# Finding the temperature from gain and emission

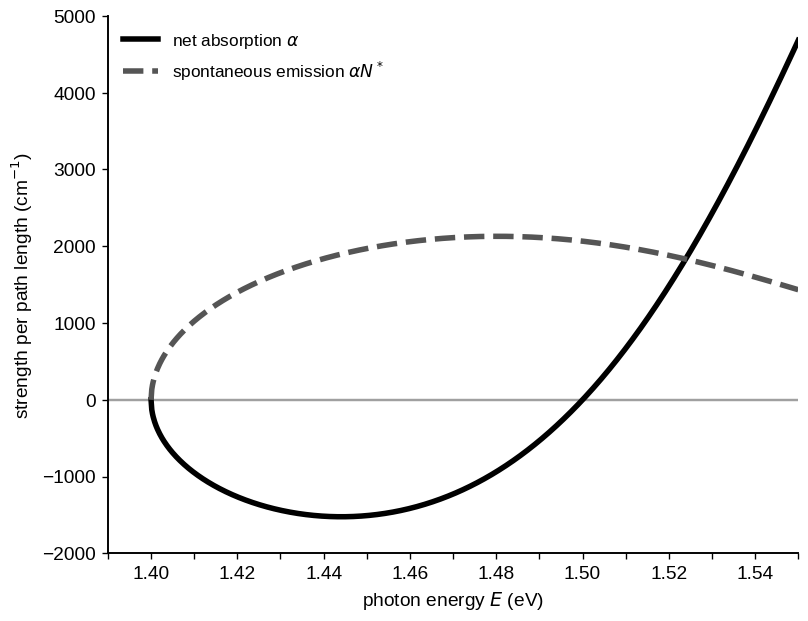

The curves are calculated for a model semiconductor with vertical transitions between parabolic bands, excitons and band tails omitted. Electrons and holes share one temperature $T$, which the figure does not state.

**1. Where can the quasi-Fermi-level splitting $\Delta\mu$ be read?**

At the black curve's zero above the absorption edge. The ratio of stimulated emission to absorption is $e^{-(E-\Delta\mu)/kT}$, so the two cancel at $E=\Delta\mu$. The zero at the left end only marks the vanishing density of states.

**2. What is the temperature?**

Net absorption $\alpha$ and spontaneous emission $S=\alpha N^*$, with $N^*$ the Bose occupation at photon chemical potential $\Delta\mu$, obey

$$\frac{\alpha}{S}=e^{(E-\Delta\mu)/kT}-1.$$

Where the curves cross, the ratio is 1, so $E-\Delta\mu=kT\ln2$. The crossing lies about 0.024 eV to the right of the zero from question 1. Hence $kT\approx0.024/0.693\approx0.035$ eV, or $T\approx400$ K. The transition strength has cancelled. A reading error of 1 meV in the separation shifts $T$ by about 17 K.

**3. Which feature in the gain region tests this value?**

Go the same 0.024 eV to the left of the zero. The exponential is now $1/2$, so $\alpha/S=-1/2$: the black curve should lie half as far below the axis as the dashed curve lies above it. Compare the two heights there. At 300 K the fraction would be about 0.6.

**4. If measured curves passed both tests, would electrons and holes have to share a temperature?**

No. In this band model $E$ fixes both carrier energies, so $\ln(1+\alpha/S)$ stays linear in $E$ even for separate temperatures $T_e$ and $T_h$. The ratio then yields

$$\frac1{T_{\rm eff}}=\frac{w}{T_e}+\frac{1-w}{T_h},\qquad w=\frac{m_h}{m_e+m_h}.$$

With the masses used here, 0.07 and 0.50, $w=0.88$: the lighter electrons dominate the result. The black curve's zero would then no longer give $\Delta\mu$ in general.